# Late-time flattening of a corrugated surface by isotropic etching

## Statement

A solid fills the region $y<h(x,t)$ and gas fills the rest. The initial profile $h(x,0)=h_0(x)$ is continuous, has period $L$, and has one lowest point in each period. Put these lowest points at $x=nL$ with integer $n$, and set $h_0=0$ there. Every surface element recedes into the solid along its normal at the same rate $v$. The recess is written

$$R=vt ,$$

and the peak-to-valley height is $S(t)=\max_x h-\min_x h$. Then the following hold.

1. **Valleys.** The lowest points stay at $x=nL$ and recede at the rate $v$, so that $h(nL,t)=-R$.
2. **Shape.** As $R\to\infty$,
$$R\,[h(x,t)+R]\to \frac{x^2}{2}\qquad\text{uniformly for } |x|\le \frac L2 .$$
The circular arc $y=-\sqrt{R^2-x^2}$, centred on the initial valley, has the same limit. The profile therefore tends to a row of such arcs, which meet midway between valleys in corners that point towards the gas.
3. **Height.**
$$\boxed{\,S(t)\simeq\frac{L^2}{8vt}\,}\qquad\text{in the sense that}\quad \lim_{t\to\infty} vt\,S(t)=\frac{L^2}{8}.$$
The limit does not contain the initial height.
4. **Bound.** For every $R\ge L/2$ and every initial height,
$$S(t)\le R-\sqrt{R^2-\frac{L^2}{4}} .$$

The corners have a finite opening angle. The two arcs have slopes $\pm L/(2R)$ there to leading order, so the slope jumps by $L/R$, and the angle opens towards 180° as the etch proceeds.

**Root-mean-square roughness.** Because the convergence in item 2 is uniform, the standard deviation $\sigma$ of the height follows from the parabola $x^2/(2R)$. Its mean over a period is $L^2/(24R)$, and

$$\sigma^2\simeq\frac1L\int_{-L/2}^{L/2}\left(\frac{x^2}{2R}-\frac{L^2}{24R}\right)^2dx=\frac{L^4}{720R^2},\qquad \sigma\simeq\frac{L^2}{12\sqrt5\,vt}.$$

## Application to a germanium fin sidewall

Consider a germanium fin whose sidewalls carry ridges that run from top to foot. Let $x$ run along the fin and let $y$ point out of the sidewall into the gas. A remote plasma supplies neutral fluorine, and the model takes the resulting etch rate as equal on all surface elements. The cross-section considered lies far enough from the top and foot of the fin that the fronts starting there have not reached it.

The model sidewall has the profile

$$h_0(x)=\frac H2\left(1-\cos\frac{2\pi x}{L}\right)$$

with period $L=$ 10 nm. Two initial heights are compared, $H=$ 2 nm and $H=$ 4 nm. The etch rate is an assumed parameter, $v=$ 0.1 nm/s. The fin is initially 100 nm wide, measured between the valley lines of its two sidewalls. Both sidewalls recede, so the width left is the initial width minus $2R$.

The heights in columns four and five are computed from the minimum formula of the first proof, without the late-time limit.

| Time (s) | Recess $R$ (nm) | Width left (nm) | $S$ from $H=$ 2 nm (nm) | $S$ from $H=$ 4 nm (nm) | $L^2/(8vt)$ (nm) |
|---|---|---|---|---|---|
| 100 | 10 | 80 | 1.02 | 1.16 | 1.25 |
| 200 | 20 | 60 | 0.560 | 0.595 | 0.625 |
| 400 | 40 | 20 | 0.295 | 0.304 | 0.312 |

The initial heights differ by a factor of 2. At the last time in the table the larger remaining height exceeds the smaller by 3.1 percent.

**Recess that guarantees a target height.** Setting the bound of item 4 equal to a target $S_*\le L/2$ and solving for $R$ gives

$$R_*=\frac{L^2}{8S_*}+\frac{S_*}{2}.$$

The bound falls as $R$ grows, so a recess of $R_*$ or more brings the height to $S_*$ or below, whatever the initial height. For $S_*=$ 0.5 nm a recess of $R_*=$ 25.25 nm on each side is sufficient; it takes 252.5 s at the assumed rate and leaves a fin 49.50 nm wide.

## First proof: first arrival of the gas

**The front.** At a uniform normal rate, the etch front reaches a point of the solid after a time equal to its distance from the initial gas region, divided by $v$. At time $t$ the gas therefore occupies all points within a distance $R$ of the initial gas.

A point $(x,y)$ belongs to this set if and only if some initial gas point $(q,y')$, with $y'\ge h_0(q)$, lies within the distance $R$. For a given $q$ with $|q-x|\le R$, the lowest $y$ that can be reached is $h_0(q)-\sqrt{R^2-(q-x)^2}$. The surface is the lower edge of the gas:

$$h(x,t)=\min_{|q-x|\le R}\left[h_0(q)-\sqrt{R^2-(q-x)^2}\,\right].$$

Adding $R$ gives the height above the level $y=-R$:

$$h(x,t)+R=\min_{|q-x|\le R}\left[h_0(q)+R-\sqrt{R^2-(q-x)^2}\,\right].$$

**Valleys.** Both $h_0(q)$ and $R-\sqrt{R^2-(q-x)^2}$ are nonnegative, so $h\ge -R$ everywhere. At $x=nL$ the choice $q=nL$ makes both vanish, so $h(nL,t)=-R$. This proves item 1, and it gives

$$S(t)=\max_x\,[h(x,t)+R].$$

**Upper bound.** Let $|x|\le L/2\le R$. The choice $q=0$ is allowed, and a minimum cannot exceed the value at an allowed choice. Hence

$$h(x,t)+R\le R-\sqrt{R^2-x^2}=\frac{x^2}{R+\sqrt{R^2-x^2}} .$$

The right side is largest at $|x|=L/2$, which proves item 4. Multiplied by $R$, it tends to $x^2/2$ uniformly for $|x|\le L/2$.

**Lower bound.** For $|s|\le R$,

$$R-\sqrt{R^2-s^2}=\frac{s^2}{R+\sqrt{R^2-s^2}}\ge\frac{s^2}{2R}.$$

Choose a small length $\delta$ with $0<\delta<L/2$. Let $m(\delta)$ be the least value of $h_0$ at points whose distance from every valley is at least $\delta$. It is positive, because $h_0$ is continuous and periodic and vanishes at the valleys alone. For $|x|\le L/2$ there are two cases.

- If $q$ lies within $\delta$ of some valley, then $|q-x|\ge|x|-\delta$, because no valley is nearer to $x$ than $|x|$. The bracket is then at least $[\max(|x|-\delta,0)]^2/(2R)$.
- If $q$ lies farther than $\delta$ from every valley, the bracket is at least $m(\delta)$. As soon as $R>L^2/(8m(\delta))$, this exceeds $L^2/(8R)$, and therefore also $x^2/(2R)$.

For all such $R$,

$$R\,[h(x,t)+R]\ge\tfrac12\,[\max(|x|-\delta,0)]^2 .$$

The right side differs from $x^2/2$ by at most $L\delta/2$, and $\delta$ can be taken as small as desired. Together with the upper bound this proves item 2. Taking the maximum over $x$, which the limit attains at $|x|=L/2$, gives

$$\lim_{R\to\infty}R\,S=\frac12\left(\frac L2\right)^2=\frac{L^2}{8},$$

which is item 3. $\blacksquare$

## Second proof: surface elements and their slopes

This proof follows individual surface elements. It takes a smoother, mirror-symmetric profile and yields the next term of the height as well.

**Premises on the profile.** Let $h_0$ be even and four times continuously differentiable. Let it rise strictly from the valley at $x=0$ to the crest at $x=L/2$, with $h_0'>0$ in between. Let the valley have curvature $\kappa=h_0''(0)>0$ and radius of curvature $\rho=1/\kappa$, and let $h_0''(L/2)<0$.

**Motion of an element.** A line of slope $p=\partial h/\partial x$ that recedes at normal rate $v$ sinks along $y$ at the rate $v\sqrt{1+p^2}$:

$$\frac{\partial h}{\partial t}=-v\sqrt{1+p^2}.$$

Differentiation with respect to $x$ gives

$$\frac{\partial p}{\partial t}+\frac{vp}{\sqrt{1+p^2}}\,\frac{\partial p}{\partial x}=0 .$$

Thus $p$ stays constant on an element that moves with

$$\frac{dx}{dt}=\frac{vp}{\sqrt{1+p^2}},\qquad \frac{dh}{dt}=-v\sqrt{1+p^2}+p\,\frac{dx}{dt}=-\frac{v}{\sqrt{1+p^2}} .$$

An element that starts at $q$ with slope $p=h_0'(q)$ is found after the recess $R$ at

$$x=q+R\,g(q),\qquad h=h_0(q)-\frac{R}{\sqrt{1+p^2}},\qquad g(q)=\frac{p}{\sqrt{1+p^2}} .$$

**Which elements survive.** Elements from $0<q<L/2$ move towards the crest line $x=L/2$. Their mirror images approach it from the other side. An element that has not ended earlier and its image reach the line at the same time and at the same height, and both end there, because no solid is left between them. Every later surface point away from a corner still carries an element of the initial surface.

Choose $c$ with $0<c<L/2$ such that $h_0''>0$ on $[0,c]$. On $[c,L/2)$ the ratio $g(q)/(L/2-q)$ is continuous and positive, and at the crest it tends to $|h_0''(L/2)|>0$. It therefore has a positive lower bound $\mu$. For $R>1/\mu$ and $c\le q<L/2$,

$$q+R\,g(q)>q+\left(\frac L2-q\right)=\frac L2 .$$

These elements have reached the crest line, if they had not ended before. The element at $q=L/2$ does not move sideways and can supply the crest line alone. The surface between valley and crest line thus consists of elements from $0\le q<c$. There $g$ increases with $q$, so each $x$ has one such element. The surface next to the crest line belongs to the element $q_c$ defined by

$$q_c+R\,g(q_c)=\frac L2 .$$

**Height.** The valley element has $p=0$ and lies at $h=-R$. The height of the corner above it is

$$S=h_0(q_c)+R\left(1-\frac1{\sqrt{1+p_c^2}}\right),\qquad p_c=h_0'(q_c).$$

The defining equation gives $g(q_c)\le L/(2R)$, so $q_c$ tends to zero as $1/R$. Since $h_0$ is even,

$$h_0(q)=\tfrac12\kappa q^2+O(q^4),\qquad g(q)=\kappa q+O(q^3).$$

Inserted in the defining equation, this yields

$$q_c=\frac{L}{2(1+\kappa R)}\left[1+O(R^{-2})\right].$$

The two parts of $S$ become $\tfrac12\kappa q_c^2$ and $\tfrac12R\kappa^2q_c^2$, each with a relative correction of order $R^{-2}$. Their sum is

$$S=\frac{\kappa(1+\kappa R)}{2}\,q_c^2\left[1+O(R^{-2})\right]=\frac{L^2}{8(vt+\rho)}\left[1+O(R^{-2})\right].$$

As $t\to\infty$ this gives $vt\,S\to L^2/8$, which is item 3. The same steps with $x$ in place of $L/2$ give $h+R\simeq x^2/[2(R+\rho)]$, which agrees with item 2. The slope next to the crest line is $p_c\simeq L/[2(R+\rho)]$, and its mirror image has the opposite sign, which gives the corner. $\blacksquare$

**Where the initial height enters.** For the cosine sidewall,

$$\rho=\frac{L^2}{2\pi^2H}.$$

The initial height enters $S$ through $\rho$, at relative order $\rho/R$. In the model $\rho$ is 2.53 nm for $H=$ 2 nm and 1.27 nm for $H=$ 4 nm.

The same length marks the onset of flattening. For the cosine,

$$g'(q)=\frac{\kappa\cos(2\pi q/L)}{(1+p^2)^{3/2}}\ge-\kappa ,$$

so $q+R\,g(q)$ increases with $q$ throughout as long as $R<\rho$, and no elements meet. Crest and valley then both have zero slope and recede at the same rate $v$, so $S=H$. At $R=\rho$ the elements next to the crest converge and the corner forms. With the assumed rate this happens after 25.3 s for the lower ridges and after 12.7 s for the higher ones.

Etch time $t$ is the horizontal coordinate of the plot, which shows the height $S$ from the minimum formula for $H=$ 2 nm and $H=$ 4 nm, with $L=$ 10 nm and $v=$ 0.1 nm/s held fixed. Each curve stays level at its initial height until $R=\rho$ and then falls. The two curves draw together and approach the late-time law $L^2/(8vt)$ from below.

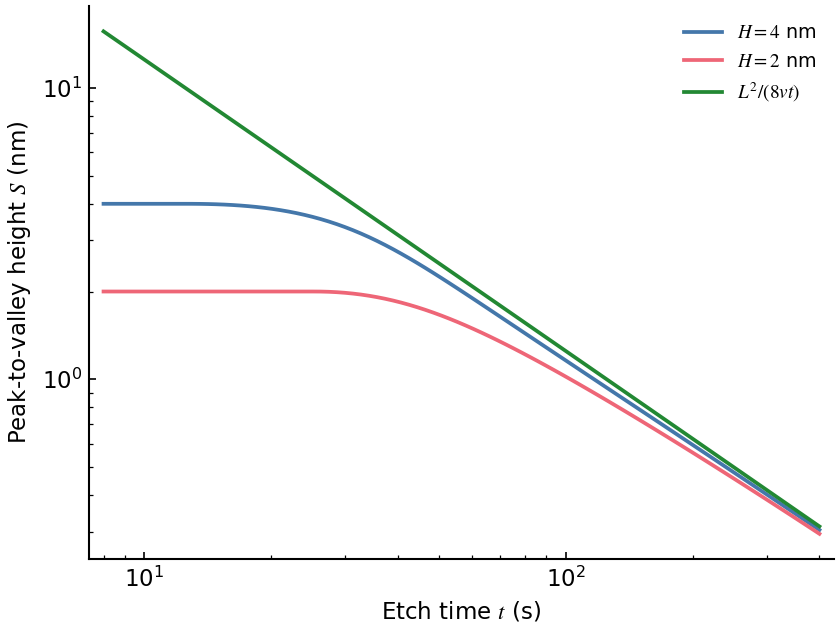

## What each route assumes

**Common premises.** The rate $v$ is the same for every position, surface orientation and curvature. The profile depends on one coordinate, and the two sidewalls of the fin have not met, which is ensured as long as $2R$ is smaller than the initial fin width. Time enters both proofs through the recess alone. If the rate varies in time but stays uniform over the surface, $vt$ is replaced by $R=\int_0^t v\,dt'$.

**First route.** It assumes the first-arrival rule for the front, a continuous periodic profile, and one lowest point per period. It requires no symmetry, no derivative of $h_0$, and no limit on the number of higher local minima. If a period contains several equally low points, the proof holds with $|x|$ replaced by the distance to the nearest of them. The height then tends to $G^2/(8vt)$, where $G$ is the largest gap between neighbouring lowest points.

**Second route.** It assumes the differential equation for the height, the rule that elements end where they meet, and a mirror-symmetric profile that is four times continuously differentiable, with a single rise from valley to crest and nonzero curvature at both. In return it gives the slopes at the corner and the correction $\rho$ to the recess.